# How much aluminium ends up in the p⁺ layer regrown from an Al–B paste?

**Question.** I fire aluminium paste with a little boron on an n-type silicon wafer and want the depth profile and dose of the *aluminium* acceptors. The dried deposit contains Al and B alone, 6 mg/cm² in total, with 0.5 % boron by weight. The peak temperature is $T_p$ = 1100 K.

My model alloy has these assumed parameters:

| Quantity | at $T_e$ = 850 K (end of regrowth) | at $T_p$ |
|---|---|---|
| Liquidus silicon fraction $F$ | 0.12 | 0.30 |
| Solidus aluminium density $C$ (cm⁻³) | 10¹⁸ | 4 × 10¹⁸ |

Both $F$ and $C$ are assumed linear in $T$ between these points. The assumed silicon density is $\rho$ = 2.3 g/cm³, and an Al atom has mass $m_{\rm Al}$ = 26.98 amu. What are the layer thickness, the profile and the dose?

---

**Answer.** Let $F$ be silicon's share of the combined Al and Si mass in the melt, and $M$ the aluminium mass per area. I use these premises:

- The melt is uniform, saturated at $T_p$, and in equilibrium with the solid at the interface.
- Nothing diffuses in the solid, so each regrown slice keeps its composition.
- All silicon in the melt comes from the wafer. What is rejected above $T_e$ regrows on it as a flat layer.
- Boron leaves $F(T)$ and $C(T)$ unchanged, and $M$ stays constant.
- The junction lies at the deepest melt boundary, $x=0$.

**1. Thickness**

The melt holds silicon mass $Mg$ per area, with $g=F/(1-F)$. Silicon lost by the melt equals silicon regrown:

$$\rho x=M\,[g(T_p)-g(T)].$$

Without the boron, $M$ = 5.97 mg/cm², so $M/\rho$ = 26.0 µm. With $g_p$ = 0.429 and $g_e$ = 0.136, the thickness is

$W=(M/\rho)(g_p-g_e)$ = **7.58 µm**.

**2. Profile**

Since $F$ and $C$ are both linear in $T$,

$$C=C_p-\kappa(F_p-F),\qquad \kappa=\frac{C_p-C_e}{F_p-F_e}.$$

Here $\kappa$ = 1.67 × 10¹⁹ cm⁻³. Inserting $F=g/(1+g)$ and $g=g_p-\rho x/M$ gives

$$C(x)=C_p-\kappa(1-F_p)\frac{\xi}{1-\xi},\qquad \xi=(1-F_p)\frac{\rho x}{M}.$$

| $x$ (µm) | $C$ (cm⁻³) |
|---|---|
| 0 | 4 × 10¹⁸ |
| 3.79 | 2.67 × 10¹⁸ |
| 7.58 | 10¹⁸ |

The density falls from the junction towards the surface, because the outer slices freeze at lower temperatures.

The plot below shows $C(x)$ from the junction to the surface for the deposit of 6 mg/cm² and the peak temperature of 1100 K. The fall is not linear but steepens towards the surface.

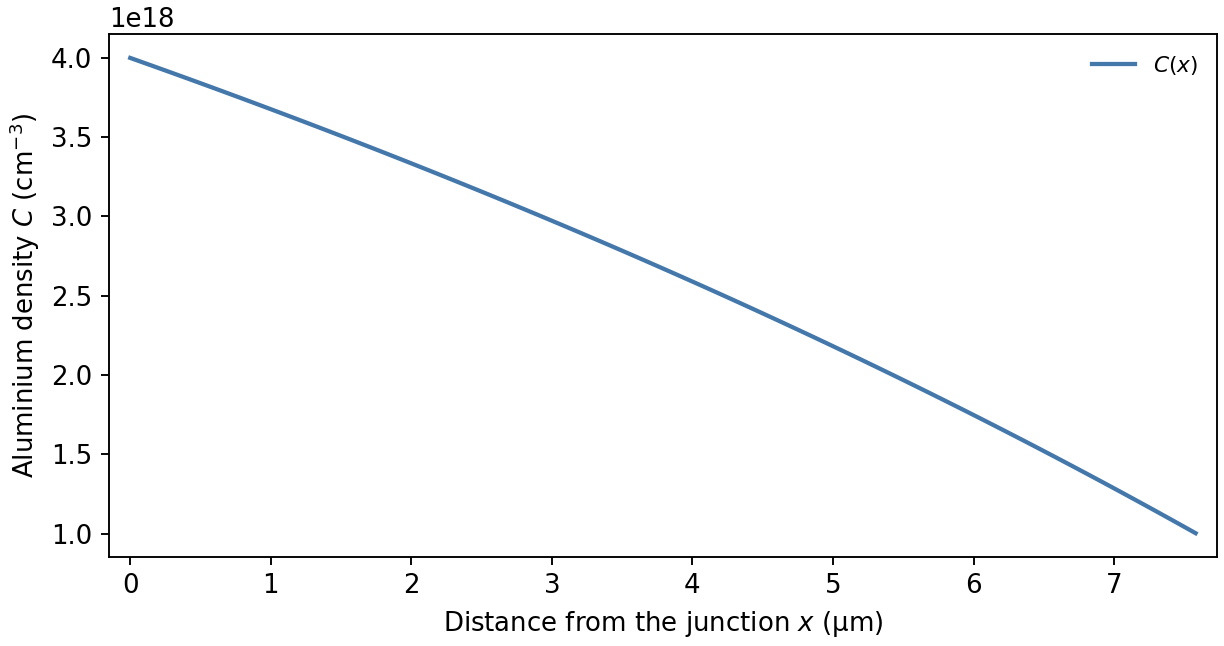

**3. Dose**

On cooling, $dx=-(M/\rho)\,(dg/dT)\,dT$. Reversing the temperature limits removes the minus sign:

$$Q=\int_0^W C\,dx=\frac{M}{\rho}\int_{T_e}^{T_p}C(T)\frac{dg}{dT}\,dT.$$

Integrate by parts, with $dC=\kappa\,dF$ and $\int g\,dF=-F-\ln(1-F)$:

$$Q=\frac{M}{\rho}\left\{C_pg_p-C_eg_e-\kappa\left[\ln\frac{1-F_e}{1-F_p}-(F_p-F_e)\right]\right\}.$$

The brace is 7.64 × 10¹⁷ cm⁻³. Multiplying by $M/\rho$ = 0.00260 cm gives

$Q$ = **1.98 × 10¹⁵ cm⁻²**.

**4. Check on constant $M$**

The captured fraction of the aluminium is $m_{\rm Al}Q/M$ = 1.5 × 10⁻⁵, which is the relative change in $M$ that the balance left out.

The dose counts aluminium alone; boron acceptors add to it.